# Residual column pattern after dark-row calibration

Dark-row calibration estimates the offset of each readout column from light-shielded pixels and subtracts the estimate from the image pixels of that column. The error of the estimate is then shared by all those pixels and forms a column pattern. With $R$ dark rows per frame, independent noise of rms value $s$ in each dark reading, and a recursive filter of weight $a$, the steady rms column error is

$$\sigma=s\sqrt{\frac{a}{R\,(2-a)}}. \tag{1}$$

Route 1 obtains this by following the mean-square error from frame to frame. Route 2 obtains it by integrating the noise spectrum over the response of the filter.

## Model and conventions

Signals are referred to the input and given in electrons (e⁻). The index $k$ counts frames, $r=1,\dots,R$ counts dark rows, and $\langle\cdot\rangle$ is the ensemble average. We treat one column under three premises.

**P1. Constant offset.** The column adds the same offset $b$ to its dark and image pixels in every frame. A dark pixel reads $x_{k,r}=b+n_{k,r}$, where $n_{k,r}$ is noise.

**P2. Uncorrelated noise.** The noise has zero mean, and

$$\langle n_{k,r}\,n_{k',r'}\rangle=s^2\,\delta_{kk'}\,\delta_{rr'}. \tag{2}$$

Independent readings of equal variance $s^2$ satisfy this condition.

**P3. Linear filter.** The estimate $\hat b_k$ is updated once per frame, without rounding or clipping:

$$\hat b_k=(1-a)\,\hat b_{k-1}+a\,m_k,\qquad m_k=\frac1R\sum_{r=1}^{R}x_{k,r}. \tag{3}$$

The weight $a$ multiplies the newest frame, is constant, and lies in $0<a\le1$. We write $q=1-a$, so that $0\le q<1$ and $1-q^2=a(2-a)$.

Define the error $\varepsilon_k=\hat b_k-b$ and the noise of the row mean, $w_k=m_k-b$. Subtracting $b=qb+ab$ from (3) gives

$$\varepsilon_k=q\,\varepsilon_{k-1}+a\,w_k,\qquad w_k=\frac1R\sum_{r=1}^{R}n_{k,r}. \tag{4}$$

After correction, every image pixel of the column carries the term $-\varepsilon_k$. If all columns obey the same premises, the expected mean square of the pattern across columns equals $\langle\varepsilon_k^2\rangle$. Both routes start from (2) and (4), and neither uses a result of the other.

## Route 1: recursion for the mean square

### Noise of one row mean

Squaring the sum in (4) gives $R^2$ products. By (2), the $R$ products with $r=r'$ each average to $s^2$ and the others average to zero:

$$\langle w_k^2\rangle=\frac1{R^2}\sum_{r,r'}\langle n_{k,r}\,n_{k,r'}\rangle=\frac{s^2}{R}. \tag{5}$$

### One update

Let the filter start at $k=0$ with an error $\varepsilon_0$ that has a finite mean square and is uncorrelated with the noise of frames $k\ge1$. Write $M_k=\langle\varepsilon_k^2\rangle$. Squaring (4) and averaging gives

$$M_k=q^2M_{k-1}+2qa\,\langle\varepsilon_{k-1}w_k\rangle+a^2\langle w_k^2\rangle .$$

The old error $\varepsilon_{k-1}$ is a linear combination of $\varepsilon_0$ and $w_1,\dots,w_{k-1}$. Each of these is uncorrelated with $w_k$, which has zero mean, so the cross term vanishes. With (5),

$$M_k=q^2M_{k-1}+\frac{a^2s^2}{R}. \tag{6}$$

### Fixed point and convergence

A value $M_*$ that (6) leaves unchanged satisfies $(1-q^2)M_*=a^2s^2/R$. Therefore

$$M_*=\frac{a^2s^2}{R\,a(2-a)}=\frac{s^2}{R}\,\frac{a}{2-a}. \tag{7}$$

Subtracting the fixed-point equation from (6) gives $M_k-M_*=q^2(M_{k-1}-M_*)$, and by induction

$$M_k=M_*+q^{2k}\,(M_0-M_*). \tag{8}$$

Since $q<1$, the mean square tends to $M_*$ from any finite $M_0$. The average of (4) gives $\langle\varepsilon_k\rangle=q^k\langle\varepsilon_0\rangle$, which tends to zero. The steady error thus has zero mean and rms value $\sigma=\sqrt{M_*}$, which is (1).

### Worked setting

Take 16 dark rows, a noise of 2 e⁻ and $a=1/16$. The row mean of a single frame has an rms error of 0.500 e⁻. The filter multiplies this by $\sqrt{a/(2-a)}$, here 0.180, and leaves a steady column error of **0.0898 e⁻**.

A plain average over $N$ frames has variance $s^2/(RN)$. Comparison with (7) shows that the filter matches $N=(2-a)/a$ frames. Here that is 31 frames, or 496 dark readings per column.

Equation (8) also gives the start-up time. For $M_0>2\sigma^2$ and $q>0$, the mean square is at or below $2\sigma^2$ once

$$k\ge\frac{\ln\left[(M_0-\sigma^2)/\sigma^2\right]}{-2\ln q}.$$

For an assumed initial error of 20 e⁻, the model first meets this condition at frame 84.

## Route 2: integral over the noise spectrum

### Spectrum of the input

Let the frames extend over all integers $k$. For a zero-mean, wide-sense stationary sequence $y_k$, the covariance $C_y(l)=\langle y_{k+l}\,y_k\rangle$ depends on the lag $l$ and not on $k$. If it is absolutely summable, the Wiener–Khinchin relations read

$$S_y(\omega)=\sum_{l=-\infty}^{\infty}C_y(l)\,e^{-i\omega l},\qquad C_y(l)=\frac1{2\pi}\int_{-\pi}^{\pi}S_y(\omega)\,e^{i\omega l}\,d\omega. \tag{9}$$

The spectrum is two-sided, and $\omega$ is in radians per frame.

By (2), each dark row supplies a sequence with the flat spectrum $s^2$, and the cross-spectra between different rows vanish. Each row enters $w_k$ with amplitude $1/R$, so the $R$ spectra add with weight $1/R^2$:

$$S_w(\omega)=\frac{s^2}{R}. \tag{10}$$

### Response of the filter

Inserting $w_k=e^{i\omega k}$ and $\varepsilon_k=H(\omega)\,e^{i\omega k}$ into (4) gives

$$H(\omega)=\frac{a}{1-q\,e^{-i\omega}},\qquad |H(\omega)|^2=\frac{a^2}{1-2q\cos\omega+q^2}. \tag{11}$$

The geometric series of $H$ is $\sum_{j\ge0}h_j\,e^{-i\omega j}$ with $h_j=aq^j$. These coefficients are non-negative and sum to $H(0)=1$. The filter is therefore stable, and the stationary solution of (4) is $\varepsilon_k=\sum_{j\ge0}h_j\,w_{k-j}$. It has zero mean and covariance

$$C_\varepsilon(l)=\sum_{j,j'\ge0}h_j\,h_{j'}\,C_w(l-j+j').$$

Express $C_w$ through (9). The sum over $j$ produces $H$ and the sum over $j'$ produces its complex conjugate, so

$$C_\varepsilon(l)=\frac1{2\pi}\int_{-\pi}^{\pi}|H(\omega)|^2\,S_w(\omega)\,e^{i\omega l}\,d\omega. \tag{12}$$

### The contour integral

With (10) and (11), the integral to be evaluated is

$$J_l=\frac1{2\pi}\int_{-\pi}^{\pi}\frac{e^{i\omega l}\,d\omega}{1-2q\cos\omega+q^2}.$$

The denominator is even in $\omega$, so $J_{-l}=J_l$ and we may take $l\ge0$. Put $z=e^{i\omega}$. Then $d\omega=dz/(iz)$, the denominator becomes $(1-q/z)(1-qz)$, and the path is the unit circle, run counterclockwise:

$$J_l=\frac1{2\pi i}\oint\frac{z^l\,dz}{(z-q)(1-qz)}.$$

The factor $1-qz$ has no zero on or inside the circle, while $z=q$ lies inside. Cauchy's integral formula gives the value of $z^l/(1-qz)$ at $z=q$. For either sign of the lag,

$$J_l=\frac{q^{|l|}}{1-q^2}. \tag{13}$$

### Variance and persistence of the pattern

Equations (10) to (13) combine to

$$C_\varepsilon(l)=\frac{a^2s^2}{R}\,J_l=\frac{s^2}{R}\,\frac{a}{2-a}\,q^{|l|}. \tag{14}$$

At zero lag this is the variance $\sigma^2$, and its square root is again (1). Numerical integration of (12) for the worked setting gives an rms error of 0.0898 e⁻.

At other lags, (14) says that the errors of two frames $l$ apart have the correlation coefficient $q^{|l|}$. For $q>0$ this is $\exp(-|l|/\tau)$ with $\tau=-1/\ln q$. In the worked setting, successive frames have a correlation coefficient of 0.9375, and the pattern has a correlation time of 15.5 frames.

## What each route assumes

Both routes use P1 to P3 and work with first and second moments, so neither requires Gaussian noise. They differ in how the premises enter.

| Item | Route 1 | Route 2 |
|---|---|---|
| Start of the filter | At $k=0$, with finite $M_0$ and $\varepsilon_0$ uncorrelated with later noise | In the infinite past |
| Stationary error | Its mean square is shown to converge | Taken from the outset |
| Uncorrelated rows | Remove the mixed products in (5) | Remove the cross-spectra in (10) |
| Uncorrelated frames | Remove the cross term before (6) | Make the spectrum flat |
| Condition $q<1$ | Makes the transient in (8) decay | Makes $h_j$ summable and puts $z=q$ inside the circle |

### Route 1 needs new noise uncorrelated with the old error

The step to (6) rests on $\langle\varepsilon_{k-1}w_k\rangle=0$, but it does not require a stationary error. The method therefore extends to an offset that drifts by a fixed amount $d$ per frame, in place of P1. With $\varepsilon_k=\hat b_k-b_k$ and $b_k=b_{k-1}+d$, equation (4) becomes

$$\varepsilon_k=q\,(\varepsilon_{k-1}-d)+a\,w_k .$$

The added term is deterministic, so the variance still obeys (6). The mean tends to the solution of $\mu=q(\mu-d)$, which is $\mu=-qd/a$. The steady mean square is then $\sigma^2+(qd/a)^2$. In the worked setting the two terms are equal at a drift of 0.00599 e⁻ per frame.

### Route 2 needs stationarity

Equation (12) rests on a stationary input with summable covariance, but it does not require a flat spectrum. The method therefore extends to noise that is correlated between frames, in place of P2. Take $C_w(l)=(s^2/R)\,\rho^{|l|}$ with $0\le\rho<1$. Inserting the series (9) for $S_w$ into (12) and applying (13) to each term gives

$$C_\varepsilon(0)=\sigma^2\sum_{l=-\infty}^{\infty}(q\rho)^{|l|}=\sigma^2\,\frac{1+q\rho}{1-q\rho}.$$

For an assumed $\rho$ of 0.5, the rms error of the model rises from 0.0898 e⁻ to 0.149 e⁻.

### Both need dark pixels that report the column offset

By P1, a dark pixel has no fixed offset of its own. Suppose instead that it has one, $u_r$, with zero ensemble mean and variance $p^2$, uncorrelated with the other offsets and with the noise. The row mean then contains a constant of variance $p^2/R$. Since $H(0)=1$, the filter passes this constant in full, and the steady mean square becomes

$$\langle\varepsilon^2\rangle=\frac1R\left(\frac{a\,s^2}{2-a}+p^2\right).$$

The two terms are equal at $p=s\sqrt{a/(2-a)}$, which is 0.359 e⁻ in the worked setting. Adding dark rows reduces both terms, whereas lowering $a$ reduces the first and leaves the second unchanged.

The plot below shows the steady rms error against $a$ for 16 dark rows and a noise of 2 e⁻, from (1) and with each departure taken alone: a drift of 0.00599 e⁻ per frame, a correlation $\rho$ of 0.5, and dark-pixel offsets with an rms value of 0.359 e⁻. As $a$ is lowered, the error from (1) keeps falling, and so does the larger error for correlated noise. With dark-pixel offsets it levels off at $p/\sqrt R$, here 0.0898 e⁻, and with drift it passes through a minimum and then rises because the estimate lags behind the offset.

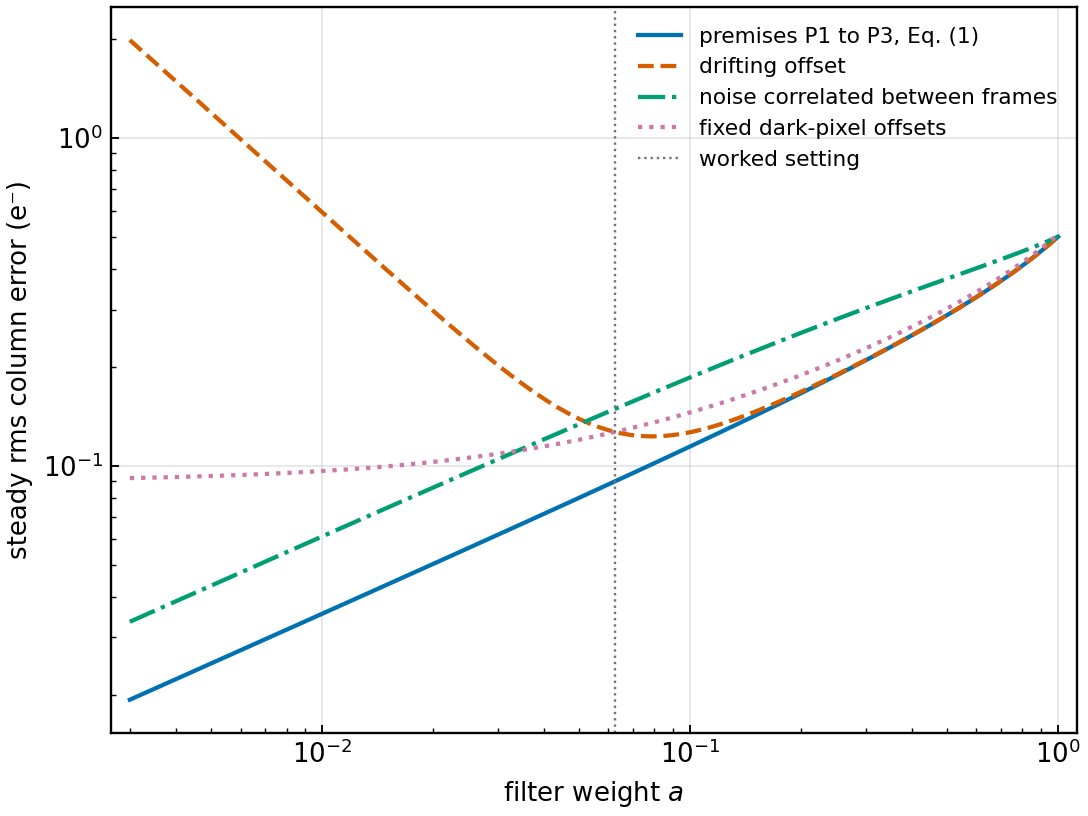

